## Switching thresholds of the six-transistor CMOS Schmitt trigger

### Circuit and premises

Two nMOS transistors in series connect the output to ground. M1 has its source at ground, M2 has its drain at the output, and they meet at node X. Both gates are at the input. A third nMOS transistor, M3, has its gate at the output, its drain at the supply $V_{DD}$ and its source at X.

The upper half is the mirror image. The pMOS transistor M4 has its source at $V_{DD}$, M5 has its drain at the output, and they meet at node Y. Both gates are at the input. The pMOS transistor M6 has its gate at the output, its drain at ground and its source at Y.

The input voltage is $V_i$ and the output voltage $V_o$, both measured from ground. The nMOS threshold voltage is $V_n>0$, and $V_p>0$ is the magnitude of the pMOS threshold voltage. The gain factors are $k_1,\dots,k_6$. The premises are as follows.

1. Each transistor obeys the square law without body effect, channel-length modulation or subthreshold current. With overdrive $V_{ov}=V_{GS}-V_n$, the nMOS current is zero for $V_{ov}\le 0$. For $V_{ov}>0$ it is
$$I=\tfrac{k}{2}V_{ov}^2\quad(V_{DS}\ge V_{ov}),\qquad I=k\left(V_{ov}V_{DS}-\tfrac12V_{DS}^2\right)\quad(V_{DS}\le V_{ov}).$$
The pMOS law has the same form in the source-to-gate and source-to-drain voltages, with $V_p$ as threshold.
2. Gates draw no direct current, and the load on the output is a capacitance. Nodes X and Y have no capacitance, so currents balance there at every instant.
3. The input stays in the range $V_n<V_i<V_{DD}-V_p$, in which M1 and M4 are both on.

Two ratios describe the design:
$$r=\sqrt{k_1/k_3},\qquad p=\sqrt{k_4/k_6}.$$

### The rising threshold

Let the output be high, $V_o=V_{DD}$, and let the input rise slowly. The threshold $V_H$ is defined as the input voltage at which M2 begins to conduct.

M2 is off as long as $V_i-V_X\le V_n$, which is the condition
$$V_X\ge V_i-V_n. \tag{1}$$
The overdrive of M1 is $V_i-V_n$ and its drain-source voltage is $V_X$. Condition (1) therefore also says that M1 is saturated.

M3 has gate and drain at $V_{DD}$. Its drain-source voltage $V_{DD}-V_X$ exceeds its overdrive $V_{DD}-V_X-V_n$, so it is saturated too.

With M2 off, M1 and M3 carry the same current:
$$\tfrac{k_1}{2}(V_i-V_n)^2=\tfrac{k_3}{2}(V_{DD}-V_X-V_n)^2. \tag{2}$$
Both transistors are on, so both brackets are positive and the positive square root applies:
$$V_X=V_{DD}-V_n-r(V_i-V_n). \tag{3}$$
Inserting (3) into (1) gives the condition for M2 to be off,
$$V_{DD}-V_i-r(V_i-V_n)\ge 0. \tag{4}$$
The left side falls strictly as $V_i$ rises, with slope $-(1+r)$. It has one zero, at which M2 begins to conduct:
$$\boxed{V_H=\frac{V_{DD}+rV_n}{1+r}} \tag{5}$$

The factor $k_2$ does not enter, because M2 carries no current up to this point.

### The falling threshold

Let the output be low, $V_o=0$, and let the input fall slowly. The threshold $V_L$ is the input voltage at which M5 begins to conduct.

M5 is off as long as $V_Y-V_i\le V_p$. The source-to-drain voltage of M4 is $V_{DD}-V_Y$ and its overdrive is $V_{DD}-V_i-V_p$, so the same inequality makes M4 saturated. M6 has gate and drain at ground and is saturated as well. The current balance at Y is
$$\tfrac{k_4}{2}(V_{DD}-V_i-V_p)^2=\tfrac{k_6}{2}(V_Y-V_p)^2 .$$
The positive root gives $V_Y=V_p+p(V_{DD}-V_i-V_p)$. M5 begins to conduct at $V_Y=V_i+V_p$, hence at $V_i=p(V_{DD}-V_i-V_p)$. Solving for $V_i$,
$$\boxed{V_L=\frac{p\,(V_{DD}-V_p)}{1+p}} \tag{6}$$

### From onset of conduction to a jump of the output

Equations (5) and (6) locate the onset of conduction in M2 and M5. For $V_i<V_H$ the high output is a stable state. Inequality (4) then holds strictly, so M2 stays off for a small drop of $V_o$ as well, and M4 and M5 restore the output to $V_{DD}$. The output therefore cannot leave the high state before $V_H$, whatever the value of $k_2$.

For the jump to occur at $V_H$ itself, two further premises suffice.

4. The series transistors are strong: the limit $k_2,k_5\to\infty$ is taken with the other gain factors fixed.
5. The feedback transistors satisfy $k_3\ge k_4$ and $k_6\ge k_1$.

**Currents in the strong-series limit.** Write
$$v=V_i-V_n,\qquad s=V_{DD}-V_i,\qquad w=s-V_p,\qquad u=V_{DD}-V_o .$$
The current of M2 is bounded by that of M1, which is at most $k_1v^2/2$. If M2 is saturated with current $I_2$, its overdrive is $\sqrt{2I_2/k_2}$, which tends to zero, so $V_X\to v$. If M2 is in the triode region with a finite overdrive, its drain-source voltage tends to zero, so $V_X\to V_o$.

In the first case M1 carries $k_1v^2/2$, and the overdrive of M3 is $V_o-V_X-V_n=V_o-V_i$. In the second case M3 is off. The current drawn from the output by M2 is therefore

$$I_{dn}=\begin{cases}\max\left[0,\ \tfrac{k_1}{2}v^2-\tfrac{k_3}{2}(V_o-V_i)^2\right] & V_o\ge V_i\\[2pt] \tfrac{k_1}{2}v^2 & v\le V_o\le V_i\\[2pt] k_1\left(vV_o-\tfrac12V_o^2\right) & V_o\le v\end{cases} \tag{7}$$

The same argument for the upper half gives the current delivered to the output by M5:

$$I_{up}=\begin{cases}k_4\left(wu-\tfrac12u^2\right) & u\le w\\[2pt] \tfrac{k_4}{2}w^2 & w\le u\le s\\[2pt] \max\left[0,\ \tfrac{k_4}{2}w^2-\tfrac{k_6}{2}(V_i-V_o)^2\right] & u\ge s\end{cases} \tag{8}$$

**The output falls all the way.** Take $V_i\ge V_H$. Inequality (4) is then reversed or an equality, so $rv\ge s$, which means
$$k_1v^2\ge k_3s^2>k_4w^2. \tag{9}$$
The last step uses $k_3\ge k_4$ and $s>w>0$. The range of $V_o$ splits into three parts.

- *Upper part, $0<u\le s$.* Since $V_o-V_i=s-u$, equations (7) and (9) give
$$I_{dn}\ge\tfrac{k_3}{2}\left[s^2-(s-u)^2\right]=k_3\left(su-\tfrac12u^2\right).$$
For $u\le w$ this exceeds $k_4(wu-\tfrac12u^2)=I_{up}$, because $s>w$ and $k_3\ge k_4$. For $w\le u\le s$ the bound grows with $u$, so it is at least its value at $u=w$, which exceeds $k_4w^2/2=I_{up}$.
- *Middle part, $v\le V_o\le V_i$.* Here $I_{dn}=k_1v^2/2>k_4w^2/2\ge I_{up}$ by (9).
- *Lower part, $0<V_o\le v$.* Here $I_{dn}=\tfrac{k_1}{2}[v^2-(v-V_o)^2]>0$. If $I_{up}$ is zero, $I_{dn}$ is the larger. Otherwise
$$2(I_{dn}-I_{up})=\left(k_1v^2-k_4w^2\right)+\left[k_6(V_i-V_o)^2-k_1(v-V_o)^2\right]>0.$$
The first bracket is positive by (9). The second is positive because $k_6\ge k_1$ and $V_i>v$.

Thus $I_{dn}>I_{up}$ at every output voltage between the rails. For $V_i>V_H$ the inequality (9) is strict in its first step, so $I_{dn}>0=I_{up}$ also at $V_o=V_{DD}$. The output leaves the high state and falls to zero without an intermediate resting point. The switching threshold for a rising input is $V_H$.

Replacing every voltage by its distance from $V_{DD}$ and exchanging the nMOS and pMOS parameters maps the circuit onto itself. The conditions $k_3\ge k_4$ and $k_6\ge k_1$ change places. The output therefore rises to $V_{DD}$ as soon as the input falls below $V_L$.

**The thresholds are separated.** Premise 5 gives $r^2p^2=k_1k_4/(k_3k_6)\le1$, so $p\le1/r$ and $p/(1+p)\le1/(1+r)$. Hence
$$V_H-V_L\ \ge\ \frac{V_{DD}+rV_n}{1+r}-\frac{V_{DD}-V_p}{1+r}=\frac{rV_n+V_p}{1+r}>0. \tag{10}$$
For inputs between $V_L$ and $V_H$ both output states are stable, and the output keeps the one it had.

Why does the output keep its state when the input lies between the thresholds? The plot shows the currents (7) and (8) against $V_o$ at the fixed input $V_i=(V_L+V_H)/2$ = 0.909 V, for $V_{DD}$ = 1.8 V and the assumed transistor parameters of the numerical illustration below. The curves cross between the rails at $V_o$ = 1.12 V: below this voltage $I_{dn}$ is the larger and returns the output to 0, above it $I_{up}$ is the larger and returns the output to $V_{DD}$.

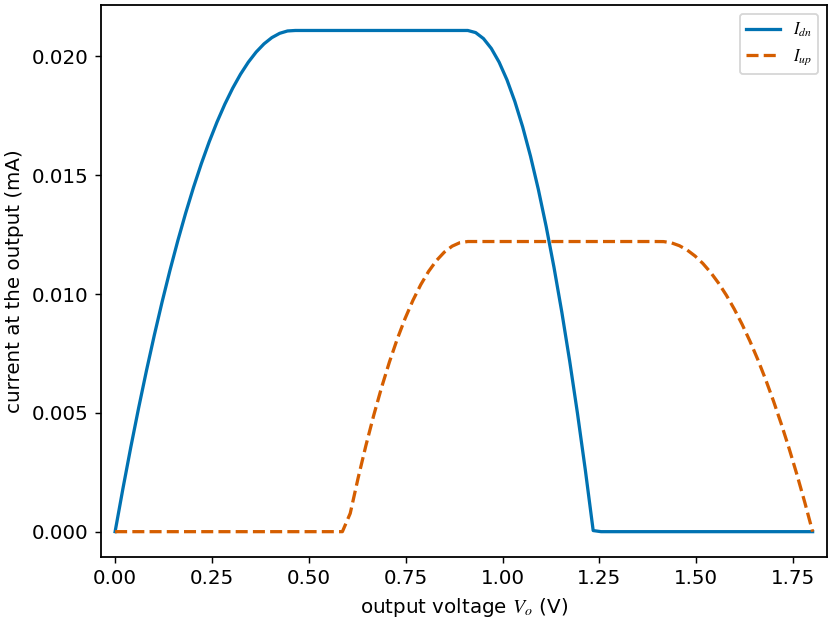

**Design conditions from premise 3.** The thresholds must lie inside the assumed input range. From (5), $V_{DD}-V_H=r(V_{DD}-V_n)/(1+r)$. The conditions $V_H<V_{DD}-V_p$ and $V_L>V_n$ then become
$$r\,(V_{DD}-V_n-V_p)>V_p,\qquad p\,(V_{DD}-V_n-V_p)>V_n. \tag{11}$$

### Period of the relaxation oscillator

The Schmitt inverter is followed by a non-inverting buffer, which drives a resistor $R$. The other end of the resistor is connected to the inverter input and to a capacitor $C$ whose second terminal is grounded. The buffer is ideal: it draws no direct current and delivers $V_{DD}$ or 0 in step with the output state. The switching time of inverter and buffer is set to zero.

With the output high, the capacitor charges from $V_L$ towards $V_{DD}$ according to
$$RC\,\frac{dV_i}{dt}=V_{DD}-V_i .$$
At $V_H<V_{DD}$ the input is still rising, so it crosses the threshold and the output falls. The high phase lasts
$$t_H=RC\int_{V_L}^{V_H}\frac{dV}{V_{DD}-V}=RC\ln\frac{V_{DD}-V_L}{V_{DD}-V_H}. \tag{12}$$
With the output low, $RC\,dV_i/dt=-V_i$, and the input falls from $V_H$ to $V_L$ in the time
$$t_L=RC\int_{V_L}^{V_H}\frac{dV}{V}=RC\ln\frac{V_H}{V_L}. \tag{13}$$
The input crosses $V_L>0$ while still falling, and the cycle repeats. From (6), $V_{DD}-V_L=(V_{DD}+pV_p)/(1+p)$. When the two times are added, the factors $1+r$ and $1+p$ cancel:
$$T=t_H+t_L=RC\ln\frac{(V_{DD}+rV_n)(V_{DD}+pV_p)}{rp\,(V_{DD}-V_n)(V_{DD}-V_p)}. \tag{14}$$

### Numerical illustration

A model oscillator has $V_{DD}$ = 1.8 V, $R$ = 10⁵ Ω and $C$ = 10⁻¹¹ F. The transistor parameters are assumed: threshold magnitudes $V_n$ = 0.45 V and $V_p$ = 0.5 V, and the gain factors below. The series transistors M2 and M5 are taken in the strong limit of premise 4.

| Transistor | Role | Assumed gain factor (A/V²) |
|---|---|---|
| M1 | grounded nMOS | 2 × 10⁻⁴ |
| M3 | nMOS feedback | 4 × 10⁻⁴ |
| M4 | pMOS at the supply | 1.6 × 10⁻⁴ |
| M6 | pMOS feedback | 2.5 × 10⁻⁴ |

These values satisfy $k_3\ge k_4$ and $k_6\ge k_1$. The ratios are $r$ = 0.707 and $p$ = 0.800. Equations (5) and (6) give

- $V_H$ = 1.24 V,
- $V_L$ = 0.578 V,
- a hysteresis width $V_H-V_L$ = 0.663 V.

The rising threshold lies below $V_{DD}-V_p$ = 1.30 V and the falling threshold lies above $V_n$, so premise 3 holds throughout the cycle.

The time constant is $RC$ = 1.00 × 10⁻⁶ s. Equations (12) and (13) give a high phase of 7.82 × 10⁻⁷ s and a low phase of 7.64 × 10⁻⁷ s. The period is $T$ = 1.55 × 10⁻⁶ s, the frequency is 6.47 × 10⁵ Hz, and the output is high for a fraction 0.506 of the period.